## Appendix: Divergence of the dielectric constant on the insulating side

**Conventions and premises.** Electrons without mutual interaction move at zero temperature in a static random potential that is isotropic on average and respects time reversal. Fields vary as $e^{-i\omega t}$, the electron charge is $-e$ with $e>0$, and $\varepsilon$ is a relative permittivity. $N$ is the density of states at the Fermi energy $E_F$, per volume and energy, with both spins counted. The host crystal without the disordered carriers has the permittivity $\varepsilon_h$. The mobility edge is $E_c$, and $\hbar\omega$ is small compared with $|E_F-E_c|$, so that $N$ and the diffusion coefficient are taken at $E_F$.

### Problem 1. Diffusion coefficient of a confined electron

Let $M(t)$ be the disorder-averaged mean-square displacement along $x$ of an electron at $E_F$, with $M(0)=M'(0)=0$. Define

$$D(\omega)=\frac12\int_0^\infty M''(t)\,e^{i\omega t}\,dt .$$

Find $D(\omega)$ at low frequency (a) when $M'(t)$ tends to a constant $2D$, and (b) when $M(t)$ saturates at $2\xi^2$ with an absolutely integrable $M'(t)$ that tends to zero.

**Solution.** (a) At $\omega=0$ the integral is $\tfrac12[M'(\infty)-M'(0)]=D$, the coefficient of ordinary diffusion.

(b) Integration by parts removes one derivative. The boundary terms vanish, and

$$D(\omega)=-\frac{i\omega}{2}\int_0^\infty M'(t)\,e^{i\omega t}\,dt .$$

For $\omega\to0$ the remaining integral tends to $M(\infty)=2\xi^2$. To leading order,

$$D(\omega)=-i\omega\,\xi^2 .$$

Here $\xi^2$ is half the final mean-square displacement along one axis. As an example, $M=2\xi^2[1-(1+t/\tau)e^{-t/\tau}]$ gives $D=-i\omega\xi^2/(1-i\omega\tau)^2$, which has this limit for $\omega\tau\to0$.

### Problem 2. The length $\xi$ as a decay length

Let $D(\omega)=-i\omega\xi^2$ hold independently of the wave vector $q$. An electron starts at the origin. Find its final probability density in three dimensions.

**Solution.** The diffusion equation with a unit source at $t=0$ gives the transformed density

$$P(q,\omega)=\frac{1}{-i\omega+D(\omega)q^2}=\frac{1}{-i\omega}\,\frac{1}{1+\xi^2q^2}.$$

The factor $1/(-i\omega)$ is the transform of a constant in time for $t>0$. The density is therefore stationary, with the spatial transform $1/(1+\xi^2q^2)$. Its inverse is

$$P(r)=\frac{e^{-r/\xi}}{4\pi\xi^2r}.$$

The transform equals 1 at $q=0$, so the density is normalised. Its second moment is $\langle r^2\rangle=6\xi^2$, hence $\langle x^2\rangle=2\xi^2$, in agreement with Problem 1. Under the stated premise, the $\xi$ defined by the displacement is also the length in the exponential, and it serves as the localisation length below.

### Problem 3. From confinement to permittivity

Let the current respond to the gradient of the electrochemical potential $\mu-e\phi$, with a single coefficient at each frequency. Derive the Einstein relation and the low-frequency permittivity of the localised electrons.

**Solution.** The charge current is

$$J=\frac{\sigma}{e}\nabla(\mu-e\phi)=\sigma E+\frac{\sigma}{eN}\nabla n ,$$

because $E=-\nabla\phi$ and $\nabla n=N\nabla\mu$. Diffusion of particles with charge $-e$ carries the charge current $+eD\nabla n$. Comparison of the two gradient terms gives

$$\sigma(\omega)=e^2N\,D(\omega).$$

In a uniform field, the sum of carrier current and host displacement current defines the total permittivity:

$$\sigma E-i\omega\varepsilon_0\varepsilon_hE=-i\omega\varepsilon_0\varepsilon E
\quad\Rightarrow\quad
\varepsilon=\varepsilon_h+\frac{i\sigma(\omega)}{\varepsilon_0\omega}.$$

With $\sigma=-i\omega e^2N\xi^2$ the frequency cancels:

$$\boxed{\;\varepsilon-\varepsilon_h=\frac{e^2N\xi^2}{\varepsilon_0}=\left(\frac{\xi}{\lambda}\right)^2,\qquad \lambda=\sqrt{\frac{\varepsilon_0}{e^2N}}\;}$$

The conductivity is imaginary to this order: the current is the time derivative of a polarisation $e^2N\xi^2E$ in phase with the field. The field $E$ is the macroscopic field in the sample.

### Problem 4. The transition in the self-consistent theory

The self-consistent theory of Vollhardt and Wölfle is now taken as the model of the transition. In three dimensions, with a cutoff $q_0$ and a bare diffusion coefficient $D_0$, it reads

$$\frac{D_0}{D(\omega)}=1+\frac{2}{\pi\hbar N}\int_{q<q_0}\frac{d^3q}{(2\pi)^3}\,\frac{1}{-i\omega+D(\omega)q^2}.$$

Find the localisation length on the insulating side and the static conductivity on the metallic side.

**Solution.** Multiply by $D$ and set $\kappa^2=-i\omega/D$ with $\mathrm{Re}\,\kappa>0$. The angular integration and the prefactors combine into $b=1/(\pi^3\hbar N)$, so that

$$D=D_0-b\int_0^{q_0}\frac{q^2\,dq}{q^2+\kappa^2}
=D_0-b\left[q_0-\kappa\arctan\frac{q_0}{\kappa}\right].$$

Define $\Delta=q_0-D_0/b$. Then

$$D=b\left[\kappa\arctan\frac{q_0}{\kappa}-\Delta\right].$$

*Insulating side, $\Delta>0$.* For $\omega\to0$ the solution has $D\to0$ at finite $\kappa$, where $\kappa\arctan(q_0/\kappa)=\Delta$. The definition of $\kappa$ then gives $D=-i\omega/\kappa^2$, the form found in Problem 1, with $\xi=1/\kappa$. Close to the transition $\kappa\ll q_0$, the arctangent tends to $\pi/2$, and

$$\xi=\frac{\pi}{2\Delta}.$$

*Metallic side, $\Delta<0$.* At $\omega=0$ the diffusion coefficient is positive and $\kappa=0$. Hence $D=b|\Delta|$ and

$$\sigma(0)=e^2Nb|\Delta|=\frac{e^2|\Delta|}{\pi^3\hbar}.$$

If $\Delta$ has a simple zero at $E_F=E_c$, the localisation length diverges as $|E_F-E_c|^{-1}$ and the conductivity vanishes as $|E_F-E_c|^{1}$.

### Problem 5. The frequency window

Use the model of Problem 4 close to the transition, with $|\kappa|\ll q_0$. How low must the frequency be for the boxed result to hold? Express the answer through $\Delta_\xi=1/(N\xi^3)$, the mean level spacing in a volume $\xi^3$.

**Solution.** With the arctangent replaced by $\pi/2$, the equation for $D$ is

$$D=\frac{\pi b}{2}\left(\kappa-\frac1\xi\right)=\frac{1}{2\pi^2\hbar N}\left(\kappa-\frac1\xi\right).$$

Insert $D=-i\omega/\kappa^2$ and set $x=\kappa\xi$:

$$x^2(x-1)=-iw,\qquad w=2\pi^2\,\frac{\hbar\omega}{\Delta_\xi}.$$

Since $D/(-i\omega\xi^2)=1/x^2$, the carrier part of the permittivity is its static value times $1/x^2$. Iteration from $x=1$ gives $x=1-iw+2w^2+\dots$ and

$$\frac{\varepsilon(\omega)-\varepsilon_h}{\varepsilon(0)-\varepsilon_h}=\frac1{x^2}=1+2iw-7w^2+\dots$$

The static result therefore requires $w\ll1$, that is, $\hbar\omega\ll\Delta_\xi/(2\pi^2)$.

The behaviour at larger $w$ follows from $x=\rho e^{-i\theta}$. The real part of the cubic equation gives $\rho=\cos2\theta/\cos3\theta$, and the imaginary part then gives

$$w=\frac{\cos^2 2\theta\,\sin\theta}{\cos^3 3\theta},\qquad
\mathrm{Re}\,\frac1{x^2}=\frac{\cos^2 3\theta}{\cos2\theta},\qquad 0\le\theta<\frac{\pi}{6}.$$

At $\hbar\omega=\Delta_\xi$ one has $w=2\pi^2$ and $\theta=$ 0.455 rad. The real part of the carrier contribution has fallen to 0.0673 of its static value, less than a tenth. In this model, a frequency merely below $\Delta_\xi/\hbar$ does not suffice; it must lie well below $\Delta_\xi/(2\pi^2\hbar)$.

The frequency, expressed as $\hbar\omega/\Delta_\xi$ at fixed $N$ and $\xi$, is the horizontal coordinate of the plot, which shows the real and imaginary parts of the carrier contribution relative to its static value, close to the transition. At $w=1$ the real part has already fallen to 0.43 of the static value. The imaginary part rises from zero, passes through a maximum below $w=1$ and exceeds the real part at $\hbar\omega=\Delta_\xi$.

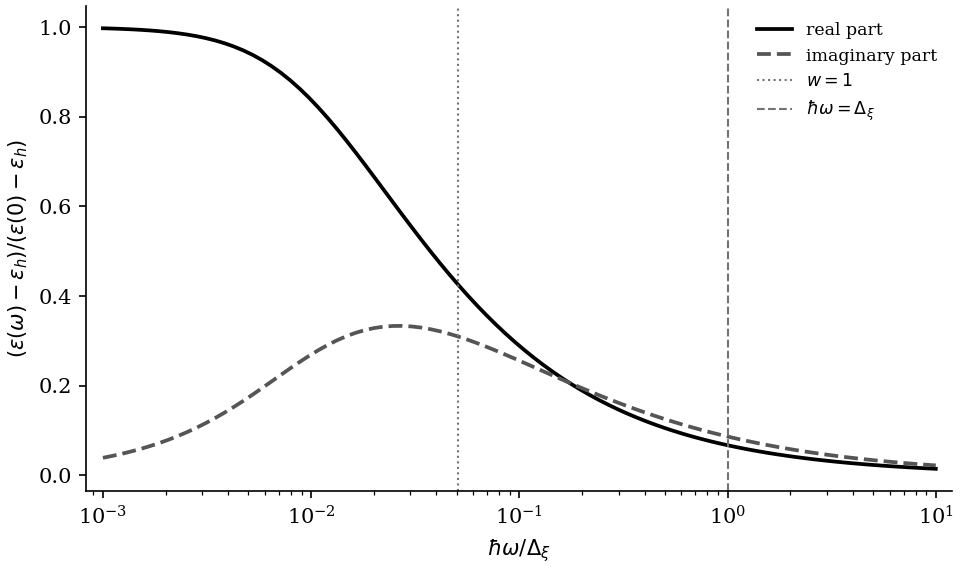

### Problem 6. The dielectric exponent

Let $\xi\propto|E_F-E_c|^{-\nu}$ on both sides of the transition, where $\xi$ is the correlation length on the metallic side. Assume one-parameter scaling in $d>2$ dimensions and a finite, nonzero $N$ at $E_c$. Relate the exponent of the permittivity to that of the conductivity.

**Solution.** The boxed result gives

$$\varepsilon-\varepsilon_h\propto\xi^2\propto|E_F-E_c|^{-\zeta},\qquad \zeta=2\nu .$$

On the metallic side, one-parameter scaling assigns a cube of side $\xi$ a conductance $g_c\,e^2/\hbar$, where $g_c$ does not depend on the distance from the transition. A cube of side $L$ and conductivity $\sigma$ has the conductance $\sigma L^{d-2}$, so

$$\sigma=g_c\frac{e^2}{\hbar}\,\xi^{2-d}\propto|E_F-E_c|^{s},\qquad s=(d-2)\nu .$$

Therefore $\zeta/s=2/(d-2)$, and in three dimensions

$$\boxed{\;\zeta=2\nu=2s\;}$$

The model of Problem 4 has $\nu=s=1$ and $\zeta=2$, which satisfies this relation.

If the doping density $n$ is varied and $E_F-E_c$ has a simple zero at the critical density $n_c$, then $|E_F-E_c|\propto|n-n_c|$ near $n_c$. The permittivity then diverges as $(1-n/n_c)^{-2\nu}$ from below.

### Problem 7. A model of Si:As below $n_c$

A slab of arsenic-doped silicon fills a parallel-plate capacitor of area 1 mm² and plate distance 0.1 mm. The field is uniform, and the electrodes pass no carriers and take up no voltage. The host permittivity is set to the compiled static value for silicon, 11.7 (Ioffe Institute, 300 K), and is kept independent of doping. The other parameters are assumed:

- critical density $n_c=$ 8 × 10¹⁸ cm⁻³;
- density of states $N=$ 10²⁰ eV⁻¹ cm⁻³, the same at all densities considered;
- $\xi=\xi_0(1-n/n_c)^{-1}$ with $\xi_0=$ 2 nm, the exponent being that of Problem 4.

Find the permittivity and the capacitance at three densities. Check the frequency condition for a bridge working at 1 MHz.

**Solution.** The density of states gives $\lambda=$ 0.743 nm. The permittivity follows from $\varepsilon=\varepsilon_h+(\xi/\lambda)^2$ and the capacitance from $C=\varepsilon\varepsilon_0A/L$, with area $A$ and plate distance $L$. The frequency at which $w=1$ is $f_\xi=\Delta_\xi/(2\pi^2h)$.

| $n$ (cm⁻³) | $\xi$ (nm) | $\varepsilon$ | $C$ (pF) | $f_\xi$ (GHz) |
|---|---|---|---|---|
| 4.8 × 10¹⁸ | 5.00 | 56.9 | 5.04 | 980 |
| 6.4 × 10¹⁸ | 10.0 | 193 | 17.1 | 122 |
| 7.2 × 10¹⁸ | 20.0 | 736 | 65.1 | 15.3 |

From the second row to the third, the distance $1-n/n_c$ is halved, and the carrier part $\varepsilon-\varepsilon_h$ grows fourfold, as $\zeta=2$ requires.

The frequency condition is most restrictive in the last row, because $f_\xi\propto\xi^{-3}$. There the bridge frequency gives $w=$ 6.53 × 10⁻⁵, and the relative reduction $7w^2$ of the carrier part is below one part in a million.

The premise $\hbar\omega\ll|E_F-E_c|$ can be checked by holding $E_c$ fixed while the density changes. With constant $N$ the distance is then $E_c-E_F=(n_c-n)/N=$ 8.00 meV in the last row, while $\hbar\omega=$ 4.14 neV. Both conditions are met in the model.

### Problem 8. The exponent from two capacitances

Two slabs with the dimensions and the host permittivity of Problem 7 have the densities $n_2=$ 6.4 × 10¹⁸ cm⁻³ and $n_3=$ 7.2 × 10¹⁸ cm⁻³. Illustrative readings are $C_2=$ 15 pF and $C_3=$ 50 pF. Retain the assumed $n_c$ and $N$, but leave the exponent and $\xi_0$ free. Extract $\zeta$, the implied conductivity exponent and the localisation lengths.

**Solution.** The relation $\varepsilon=CL/(\varepsilon_0A)$ gives $\varepsilon_2=$ 169 and $\varepsilon_3=$ 565. A power law for the carrier part gives

$$\zeta=\frac{\ln\left[(\varepsilon_3-\varepsilon_h)/(\varepsilon_2-\varepsilon_h)\right]}{\ln\left[(1-n_2/n_c)/(1-n_3/n_c)\right]} .$$

The result is $\zeta=$ 1.81. By Problem 6, $\nu=s=\zeta/2=$ 0.905. The boxed result of Problem 3 gives the lengths $\xi=\lambda\sqrt{\varepsilon-\varepsilon_h}$, which are 9.34 nm and 17.5 nm.

The host term must be subtracted before the logarithm is taken. The identity

$$\frac{\varepsilon_3-\varepsilon_h}{\varepsilon_2-\varepsilon_h}-\frac{\varepsilon_3}{\varepsilon_2}
=\frac{\varepsilon_h(\varepsilon_3-\varepsilon_2)}{\varepsilon_2(\varepsilon_2-\varepsilon_h)}$$

has a positive right-hand side for $\varepsilon_3>\varepsilon_2>\varepsilon_h$. Omitting the subtraction therefore lowers the apparent exponent, here to 1.74.

The exponent also depends on the assumed critical density. Raising $n_c$ by 1 percent, with the readings unchanged, raises $\zeta$ to 1.94. The density of states does not enter $\zeta$, because it cancels in the ratio of the carrier parts; it enters the extracted lengths as $\xi\propto N^{-1/2}$.